Dear colleague,

The least mean thickness at which a seeded diamond film reaches a specified pinhole fraction depends on when the seeds start to grow. The usual formula takes all starts as simultaneous. Below I let them differ, find the first correction and put numbers to it for 10¹¹~$\mathrm{cm^{-2}}$ seeds.

\textbf{The model.} Point seeds lie on a flat substrate, independently and uniformly at random, with mean number $N$ per unit area. Each grows as a hemisphere whose radius increases at the constant rate $G$. The film is the union of the hemispheres, its mean thickness $h$ is its volume per unit substrate area, and the pinhole fraction $e$ is the bare fraction of the substrate. I write $L=\ln(1/e)$ and use Dawson's integral
\begin{equation}
\mathrm{Daw}(x)=e^{-x^2}\int_0^x e^{y^2}\,dy .
\end{equation}

\textbf{Where the assumption enters.} Let seed $i$ start at time $\tau_i$, independently of its position and of the other seeds. At time $t$ its radius is $r_i=G(t-\tau_i)$, or zero if it has not started. Angle brackets denote an average over the start times.

A seed may be buried before its start, but it can still be counted as if it grew. Suppose seed $j$ lies at distance $d$ from seed $i$ and is buried by it, so that $d\le G(\tau_j-\tau_i)$. Every point of the fictitious hemisphere $j$ is then within $d+G(t-\tau_j)\le G(t-\tau_i)$ of seed $i$. It lies inside hemisphere $i$, and the union is unchanged.

Now take a point at height $z$ above the substrate. Hemisphere $i$ contains it if the seed lies within a lateral distance $\sqrt{r_i^2-z^2}$, which requires $r_i>z$. With $M$ seeds on an area $M/N$, one seed misses the point with probability $1-\pi N q(z)/M$, where
\begin{equation}
q(z)=\left\langle (r^2-z^2)_+\right\rangle ,\qquad (u)_+=\max(u,0).
\end{equation}
All $M$ seeds miss it with the $M$th power of this probability. As $M\to\infty$ the uncovered fraction at height $z$ becomes $e^{-\pi N q(z)}$. Hence
\begin{equation}
e=e^{-\pi N\langle r^2\rangle},\qquad
h=\int_0^\infty\left[1-e^{-\pi N q(z)}\right]dz .
\label{eq:general}
\end{equation}

The first relation fixes the mean square radius, whatever the spread of start times:
\begin{equation}
\rho^2\equiv\langle r^2\rangle=\frac{L}{\pi N}.
\end{equation}
The second needs the whole function $q(z)$, and this is where simultaneity enters. If all seeds start together, every radius equals $\rho$ and $q(z)$ becomes $q_0(z)=(\rho^2-z^2)_+$. The thickness is then
\begin{equation}
h_0=\int_0^\rho\left[1-e^{-\pi N(\rho^2-z^2)}\right]dz
=\frac{\sqrt L-\mathrm{Daw}(\sqrt L)}{\sqrt{\pi N}} .
\label{eq:h0}
\end{equation}

\textbf{The sign of the correction.} Hold $e$, and therefore $\rho$, fixed while the starts are spread out. The function $(u-z^2)_+$ is convex in $u$, so Jensen's inequality gives $q(z)\ge q_0(z)$ at every height. The added thickness is
\begin{equation}
\delta h=h-h_0=\int_0^\infty\left[e^{-\pi N q_0(z)}-e^{-\pi N q(z)}\right]dz\ \ge 0 .
\label{eq:dh}
\end{equation}
Within this model, then, $h_0$ is a true minimum: no distribution of start times reaches the same pinhole fraction with a thinner film.

\textbf{The size of the correction.} Suppose that all seeds have started and that their radii lie between $\bar r-a$ and $\bar r+a$, with mean $\bar r>a$ and variance $\sigma^2$. Then $\rho^2=\bar r^2+\sigma^2$. Below the height $\bar r-a$ every radius exceeds $z$, so $q=\rho^2-z^2=q_0$ and the integrand in (\ref{eq:dh}) vanishes. Above $\bar r+a$ both $q$ and $q_0$ are zero. The whole correction therefore comes from a band of height $2a$ at the tops of the hemispheres.

For $B\ge A\ge0$ the exponential obeys
\begin{equation}
(B-A)\,e^{-B}\le e^{-A}-e^{-B}\le B-A .
\end{equation}
I apply this with $A=\pi Nq_0$ and $B=\pi Nq$. The largest value of $B$ in the band occurs at its lower edge and equals
\begin{equation}
\Lambda=\pi N\left[\rho^2-(\bar r-a)^2\right].
\end{equation}
Since $\int_0^r(r^2-z^2)\,dz=2r^3/3$, the integral of $B-A$ over height is
\begin{equation}
J=\frac{2\pi N}{3}\left(\langle r^3\rangle-\rho^3\right),
\qquad\text{so that}\qquad
e^{-\Lambda}J\le\delta h\le J .
\label{eq:bounds}
\end{equation}

Let the spread shrink while the shape of its distribution is kept. Then $\Lambda\to0$, the two bounds meet, and $J$ gives the leading term. The moments are
\begin{equation}
\langle r^3\rangle=\bar r^3+3\bar r\sigma^2+O(a^3),\qquad
\rho^3=\bar r^3+\tfrac32\bar r\sigma^2+O(a^4).
\end{equation}
Their difference is $\tfrac32\bar r\sigma^2$ to second order, and $\bar r$ may be replaced by $\rho$ at that order. The first correction is
\begin{equation}
\boxed{\;\delta h_1=\pi N\rho\,\sigma^2=\sqrt{\pi N L}\;G^2\sigma_\tau^2\;}
\label{eq:first}
\end{equation}
where $\sigma_\tau=\sigma/G$ is the standard deviation of the start times. There is no term linear in the spread.

If the start times are distributed symmetrically about their mean, (\ref{eq:first}) is also an upper bound. The third central moment is then zero, so $\langle r^3\rangle=\bar r(\rho^2+2\sigma^2)$. Moreover $\bar r=\sqrt{\rho^2-\sigma^2}\le\rho-\sigma^2/(2\rho)$. Together these give $\langle r^3\rangle-\rho^3\le\tfrac32\rho\sigma^2$, and (\ref{eq:bounds}) yields
\begin{equation}
0\le\delta h\le\sqrt{\pi N L}\;G^2\sigma_\tau^2 .
\label{eq:symbound}
\end{equation}

\textbf{Numbers for the diamond seeding.} Take $N=$ 10¹¹~$\mathrm{cm^{-2}}$ and a specified pinhole fraction $e=$ 10⁻⁴. The natural length $1/\sqrt{\pi N}$ is 17.8~nm, and the root-mean-square radius needed is $\rho=$ 54.1~nm. With simultaneous starts, (\ref{eq:h0}) gives $h_0=$ 51.0~nm.

For the spread I use a model with an assumed radial growth rate $G=$ 0.02~nm/s and start times distributed uniformly over a window of length $W$. For the window length I take three assumed values: an assumed short window of 100~s, an assumed middle one of 300~s and an assumed long one of 600~s. Here $a=GW/2$ and $\sigma^2=G^2W^2/12$, so
\begin{equation}
\delta h_1=\sqrt{\pi N L}\,\frac{G^2W^2}{12}.
\end{equation}

The uniform window also lets us evaluate (\ref{eq:dh}) without expanding. With $b=\bar r+a$, averaging over the radii that exceed $z$ gives, inside the band,
\begin{equation}
q(z)=\frac{1}{2a}\int_z^b(r^2-z^2)\,dr
=\frac{(b-z)^2(b+2z)}{6a}.
\end{equation}
The column $\delta h$ comes from numerical integration with this $q(z)$.

\begin{center}
\begin{tabular}{ccccc}
$W$ (s) & $\Lambda$ & $\delta h_1$ (nm) & $\delta h$ (nm) & $\delta h/h_0$ (\%)\\
\hline
100 & 0.338 & 0.0567 & 0.0531 & 0.10\\
300 & 1.00 & 0.510 & 0.422 & 0.83\\
600 & 1.96 & 2.04 & 1.44 & 2.8
\end{tabular}
\end{center}

For the 300~s window the required mean thickness rises from 51.0~nm to 51.4~nm. The first correction exceeds the full one in every row, as (\ref{eq:symbound}) requires. The ratio $\delta h/\delta h_1$ is 0.936 for the shortest window and 0.703 for the longest. The expansion thus loses accuracy along the table as $\Lambda$ grows.

The plot below shows both corrections against the window length $W$, with $N=$ 10¹¹~$\mathrm{cm^{-2}}$, $e=$ 10⁻⁴ and $G=$ 0.02~nm/s held fixed. The curves nearly coincide for short windows, then separate as $W$ grows, with the first correction lying above the full one.

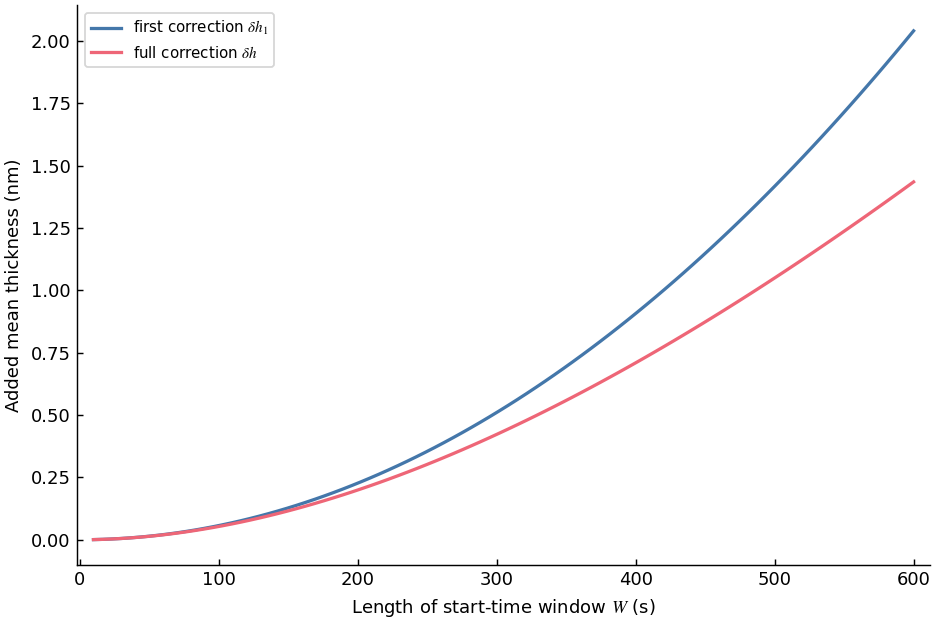

For uniformly distributed starts, the bound can be turned into a tolerance on the length of the start-time window. To guarantee that staggered starts cost at most a thickness $\Delta$, it is sufficient that
\begin{equation}
W\le\frac1G\sqrt{\frac{12\,\Delta}{\sqrt{\pi N L}}}.
\end{equation}
For $\Delta=$ 1~nm and the growth rate above, this window is 420~s long.

\textbf{What happens if you stop at the old thickness.} Suppose you end the run when the mean thickness reaches $h_0$, although the starts were staggered. Put $x=\sqrt L$ and $s^2=\pi N\sigma^2$. To first order in $s^2$ the thickness relation reads
\begin{equation}
\sqrt{\pi N}\,h=x-\mathrm{Daw}(x)+x s^2 .
\end{equation}
Dawson's integral satisfies $\mathrm{Daw}'(x)=1-2x\,\mathrm{Daw}(x)$, so the derivative of $x-\mathrm{Daw}(x)$ is $2x\,\mathrm{Daw}(x)$. At fixed $h$ this gives $\delta x=-s^2/[2\,\mathrm{Daw}(x)]$. Because $\delta L=2x\,\delta x$ and $\delta e/e=-\delta L$,
\begin{equation}
\frac{\delta e}{e}=\frac{\sqrt L\,\pi N\sigma^2}{\mathrm{Daw}(\sqrt L)} .
\end{equation}
For the 300~s window this first-order rise is 16\% of the specified pinhole fraction, while the first-order thickness correction is 1.0\% of $h_0$. The pinhole fraction is the more sensitive of the two quantities.

\textbf{A clock set to the mean start gives the opposite sign.} Suppose instead that you stop at a fixed time after the mean start, which fixes $\bar r$. Equation (\ref{eq:general}) then gives
\begin{equation}
e=e^{-\pi N\bar r^2}\,e^{-\pi N\sigma^2}.
\end{equation}
The spread now lowers the pinhole fraction, by 0.94\% for the 300~s window. The two statements agree, because they hold different quantities fixed. Early seeds gain more covered area than late seeds lose, since area goes as the square of the radius. They also carry extra material at their tops, where it closes no pinholes. When you compare runs with different start-time spreads, record whether each was stopped by thickness or at a fixed time after the mean start: the same spread raises $e$ in the first case and lowers it in the second.